A free particle with zero angular momentum has the radial function $u(r)\propto\sin kr$, here with $ka=4$. Inside a sphere of radius $a$, this function can be built from standing waves that vanish at the origin and arrive at $r=a$ with zero slope. The lower curves show $u$, the upper ones its slope times $a$. Follow the upper curves to the dotted line.

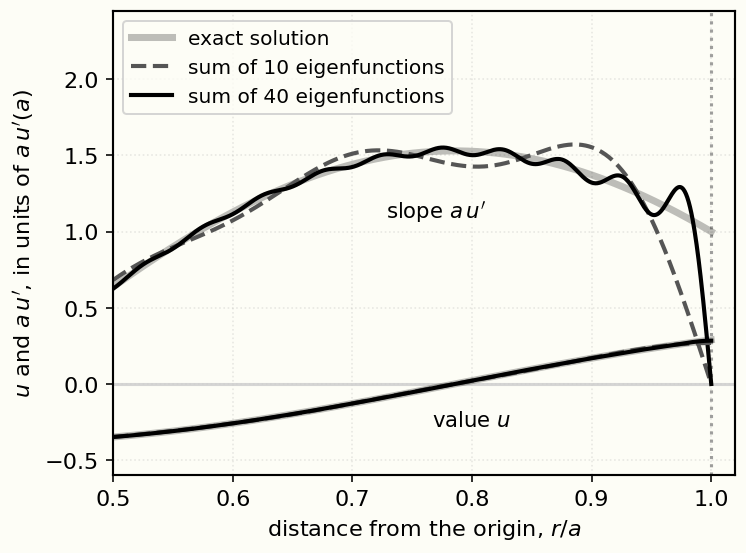

Two places near the edge can be read for each sum, to about 0.01 in $r/a$ for the dashed curve and 0.005 for the thin black one.

| standing waves in the sum | last crest of the slope, $r/a$ | last crossing with the grey slope curve, $r/a$ | from that crossing to the edge |
|---|---|---|---|
| 10 | 0.89 | 0.94 | 0.06 |
| 40 | 0.975 | 0.985 | 0.015 |

After its last crossing, each sum drops away from the grey curve and leaves a roughly triangular notch. Its depth, read on the dotted line, is the same for both sums. Its width is not: four times as many waves make it four times narrower.

Since $u$ is the area under its slope, the notch's area is value lost near the edge. Half of width times depth gives about 0.03 for 10 waves and 0.008 for 40. The ripples further in give part of this back: the calculated shortfalls of $u(a)$ are 0.020 and 0.005, again a factor of four.

So the value at the edge can converge while the slope there never does. Every standing wave is flat at $r=a$, and so is any finite sum of them, but a notch of fixed depth and vanishing width has vanishing area.

This matters for the ratio $R=u(a)/[a\,u'(a)]$, which links the inside to the outside. In the units drawn, $R$ is simply the height at which the grey value curve ends. The sums approach it only because the true edge slope was supplied as the unit. Divide a sum's value by its own edge slope, and you divide by zero.